\section*{Exciton binding in a strongly polarisable sheet}

\textbf{Question.} An electron and a hole move in a thin polarisable sheet with vacuum on both sides. Their reduced mass is $m$ and the screening length of the sheet is $r_0$. Average the wavevector-dependent screening over the two-dimensional hydrogenic exciton. Show that the binding energy is
\begin{equation}
E_b=\frac{8m}{\left[1+\sqrt{1+16mr_0/3}\,\right]^2},
\label{eq:goal}
\end{equation}
find its limit for large $mr_0$, and determine how strongly it depends on $m$. Evaluate the result for a model of a suspended WSe$_2$ monolayer.

\subsection*{Conventions and premises}

Atomic units are used: $\hbar=e=m_e=4\pi\varepsilon_0=1$. Masses are in electron masses, lengths in bohr ($a_0$) and energies in hartree ($E_h$). The binding energy $E_b$ is positive and is measured from the energy of a free electron and a free hole at rest. The premises are as follows.

\begin{enumerate}
\item The sheet has zero thickness and lies at $z=0$. It responds linearly and isotropically to the in-plane field, with a static polarisability per area $\chi$.
\item Electron and hole have isotropic parabolic bands. The total momentum of the pair is zero, and exchange between the two particles is left out.
\item The screening $\epsilon(q)$ is replaced by a constant $\bar\epsilon$. This constant is the mean of $\epsilon(q)$ over the disc $q\le K$, where $K$ is the root-mean-square wavevector of the relative motion in the hydrogenic ground state.
\item That ground state is calculated with the same $\bar\epsilon$, so the constant and the state are determined together.
\end{enumerate}

\subsection*{(a) Screening by the sheet}

Let an external charge density $\sigma(q)e^{i\mathbf q\cdot\mathbf r}$ lie in the sheet, and write the potential as $\phi(q,z)e^{i\mathbf q\cdot\mathbf r}$. The in-plane polarisation is $\mathbf P=-\chi\nabla_{\parallel}\phi$ at $z=0$. Its bound charge per area is $-\nabla_{\parallel}\cdot\mathbf P=\chi\nabla_{\parallel}^2\phi$, which has the amplitude $-\chi q^2\phi(q,0)$. Poisson's equation becomes
\begin{equation}
\left(\frac{\partial^2}{\partial z^2}-q^2\right)\phi(q,z)
=-4\pi\left[\sigma(q)-\chi q^2\phi(q,0)\right]\delta(z).
\end{equation}
Away from the sheet the right-hand side vanishes, and the solution that decays on both sides is $\phi(q,z)=\phi(q,0)e^{-q|z|}$. Its slope jumps by $-2q\phi(q,0)$ at $z=0$. Integrating Poisson's equation across the sheet therefore gives
\begin{equation}
2q\,\phi(q,0)=4\pi\left[\sigma(q)-\chi q^2\phi(q,0)\right],
\end{equation}
and hence
\begin{equation}
\phi(q,0)=\frac{2\pi\sigma(q)}{q\,\epsilon(q)},\qquad
\epsilon(q)=1+r_0q,\qquad r_0=2\pi\chi .
\label{eq:screen}
\end{equation}
For $\chi=0$ this is the bare potential $2\pi\sigma/q$, so $\epsilon(q)$ is the factor by which the sheet reduces the interaction at wavevector $q$.

\subsection*{(b) The hydrogenic exciton at constant screening}

At zero total momentum the electron and the hole have opposite momenta $\mathbf p$ and $-\mathbf p$. Their kinetic energies add up to $p^2/(2m)$. With the constant $\bar\epsilon$ the Hamiltonian of the relative motion is
\begin{equation}
H=-\frac{1}{2m}\nabla^2-\frac{1}{\bar\epsilon\,r}.
\end{equation}

The ground state follows from completing a square. Let $f$ be a real, smooth, normalised function that decays at large $r$, and let $a>0$ be a length. Then
\begin{equation}
0\le\int\left|\nabla f+\frac{\hat{\mathbf r}}{a}f\right|^2d^2r
=\int\left[|\nabla f|^2+\frac{f^2}{a^2}
+\frac{1}{a}\,\hat{\mathbf r}\cdot\nabla f^2\right]d^2r .
\end{equation}
In two dimensions $\nabla\cdot\hat{\mathbf r}=1/r$. Integration by parts turns the last term into $-(1/a)\int f^2/r\,d^2r$. The boundary term vanishes at infinity because $f$ decays, and on a small circle around the origin because its circumference tends to zero while $f$ stays bounded. Thus
\begin{equation}
\int\left[|\nabla f|^2-\frac{f^2}{a\,r}\right]d^2r\ge-\frac{1}{a^2}.
\label{eq:square}
\end{equation}
Divide by $2m$ and choose $a$ such that $1/(2ma)=1/\bar\epsilon$. The left-hand side is then the expectation value of $H$, and
\begin{equation}
\langle H\rangle\ge-\frac{1}{2ma^2}=-\frac{2m}{\bar\epsilon^2},
\qquad a=\frac{\bar\epsilon}{2m}.
\label{eq:hyd}
\end{equation}
For a complex function the real and imaginary parts contribute separately, so the bound holds as well. Equality requires $\nabla f=-\hat{\mathbf r}f/a$. This is solved by the normalised function
\begin{equation}
\psi(r)=\sqrt{\frac{2}{\pi}}\,\frac{1}{a}\,e^{-r/a},
\end{equation}
which is a limit of smooth functions and satisfies $H\psi=-(2m/\bar\epsilon^2)\psi$ for $r>0$. It is the ground state, and the binding energy is
\begin{equation}
E_b=\frac{2m}{\bar\epsilon^2}.
\label{eq:eb}
\end{equation}

\subsection*{(c) Averaging the screening}

Since $|\nabla\psi|=\psi/a$, the mean square wavevector in the ground state is
\begin{equation}
K^2=\int|\nabla\psi|^2\,d^2r=\frac{1}{a^2}\int\psi^2\,d^2r=\frac{1}{a^2}.
\end{equation}
The disc of premise 3 therefore has the radius $K=1/a$. The mean of $\epsilon(q)$ over it is
\begin{equation}
\bar\epsilon=\frac{1}{\pi K^2}\int_0^K(1+r_0q)\,2\pi q\,dq
=1+\frac{2}{3}r_0K=1+\frac{2r_0}{3a}.
\label{eq:avg}
\end{equation}

\subsection*{(d) Self-consistent solution}

Inserting $a=\bar\epsilon/(2m)$ from \eqref{eq:hyd} into \eqref{eq:avg} gives
\begin{equation}
\bar\epsilon=1+\frac{4mr_0}{3\bar\epsilon}
\quad\Longrightarrow\quad
\bar\epsilon^2-\bar\epsilon-\frac{4mr_0}{3}=0 .
\end{equation}
The product of the two roots is $-4mr_0/3<0$, so one root is positive and the other negative. A bound state with $a>0$ needs the positive one:
\begin{equation}
\bar\epsilon=\frac{1+s}{2},\qquad s=\sqrt{1+\frac{16mr_0}{3}} .
\label{eq:eps}
\end{equation}
Equation \eqref{eq:eb} then yields $E_b=8m/(1+s)^2$, which is \eqref{eq:goal}.

\subsection*{(e) Limit and dependence on mass}

The definition of $s$ gives $8m=3(s^2-1)/(2r_0)$. Substituting this and cancelling one factor $s+1$ gives
\begin{equation}
E_b=\frac{3}{2r_0}\,\frac{s-1}{s+1}
=\frac{3}{2r_0}\left(1-\frac{2}{s+1}\right).
\label{eq:gap}
\end{equation}
At fixed $r_0$, $s$ grows without bound as $m$ grows. The binding energy thus rises with $m$, stays below $3/(2r_0)$, and approaches it:
\begin{equation}
E_b\to\frac{3}{2r_0}\qquad(mr_0\to\infty).
\end{equation}
The relative distance from the limit is $2/(s+1)$. The mass drops out because $\bar\epsilon^2$ becomes proportional to $m$: a heavier pair is smaller, samples larger wavevectors and is screened more strongly.

The binding energy follows the unscreened line $E_b=2m$ at small $mr_0$ and bends over towards the limit $3/(2r_0)$ at large $mr_0$. The plot shows $E_br_0$ against $mr_0$ in atomic units, so a single curve holds for every screening length. At fixed $r_0$ it gives the dependence on the reduced mass.

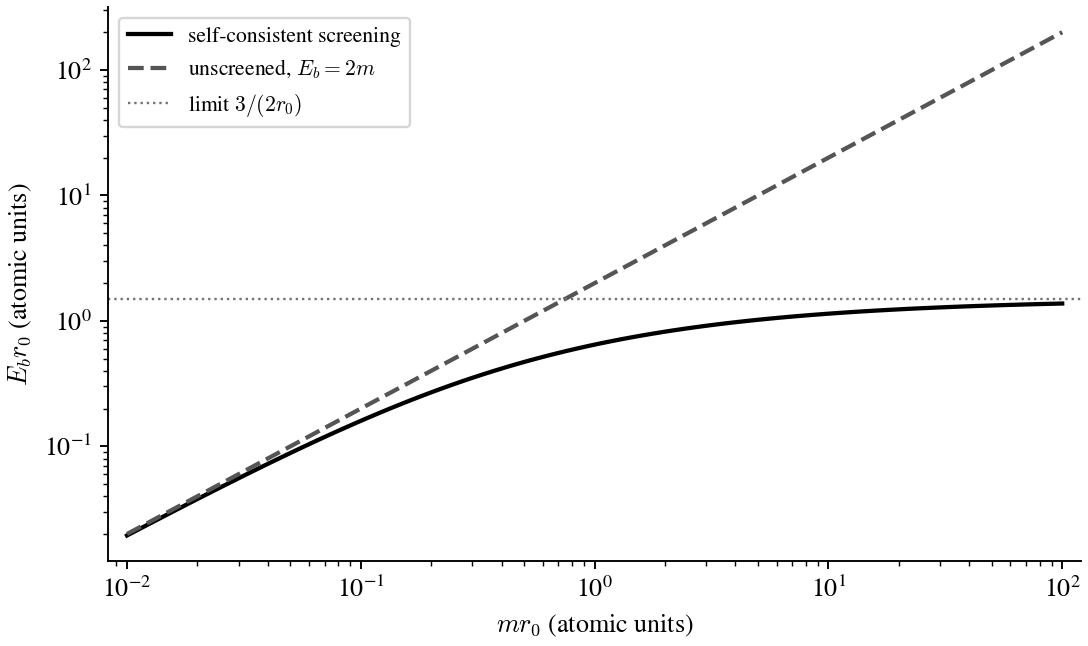

The remaining dependence on mass is measured by the logarithmic derivative. From $s^2=1+16mr_0/3$ it follows that $m\,ds/dm=(s^2-1)/(2s)$, so
\begin{equation}
\frac{d\ln E_b}{d\ln m}=1-\frac{2}{1+s}\,\frac{s^2-1}{2s}
=1-\frac{s-1}{s}=\frac{1}{s}.
\label{eq:elas}
\end{equation}
For $r_0=0$ the derivative is 1, which is the proportionality $E_b=2m$ of the unscreened pair. For large $mr_0$ it tends to zero. Since $1/s$ falls as $m$ rises, integrating \eqref{eq:elas} from $m_1$ to $m_2>m_1$ gives the bound
\begin{equation}
\frac{E_b(m_2)}{E_b(m_1)}<\left(\frac{m_2}{m_1}\right)^{1/s(m_1)} .
\label{eq:bound}
\end{equation}

The coefficient $3/2$ comes from the averaging rule of premise 3. If another rule gives a mean wavevector $w/a$ with a fixed number $w>0$, the condition becomes $\bar\epsilon^2-\bar\epsilon-2wmr_0=0$. Then $\bar\epsilon^2/(2wmr_0)\to1$ and $E_b\to1/(wr_0)$. The limit is again free of the mass, and the disc average with $w=2/3$ returns $3/(2r_0)$.

\subsection*{(f) Numerical illustration}

A suspended WSe$_2$ monolayer is represented by a model sheet with an assumed reduced mass $m=0.17$ and an assumed screening length $r_0=4.5$ nm. The results below are those of this model. In ordinary units $r_0$ is replaced by $r_0/a_0$, and energies are multiplied by $E_h$. The controlling parameter and the root are
\begin{equation}
\frac{mr_0}{a_0}=14.5,\qquad
s=\sqrt{1+\frac{16mr_0}{3a_0}}=8.84.
\end{equation}
Equations \eqref{eq:eps} and \eqref{eq:hyd} give $\bar\epsilon=4.92$ and an exciton radius $a=0.766$ nm. The binding energy is
\begin{equation}
E_b=\frac{8mE_h}{(1+s)^2}=382\ \mathrm{meV},
\end{equation}
while the limiting value is
\begin{equation}
\frac{3a_0E_h}{2r_0}=480\ \mathrm{meV}.
\end{equation}
The binding energy lies 20.3 per cent below the limit, in accordance with \eqref{eq:gap}.

The logarithmic derivative is $1/s=0.113$. Doubling the reduced mass to 0.34 at the same $r_0$ raises the binding energy to 409 meV, an increase of 6.87 per cent. The bound \eqref{eq:bound} allows at most 8.16 per cent. With a fixed dielectric constant, \eqref{eq:eb} would instead double the binding energy.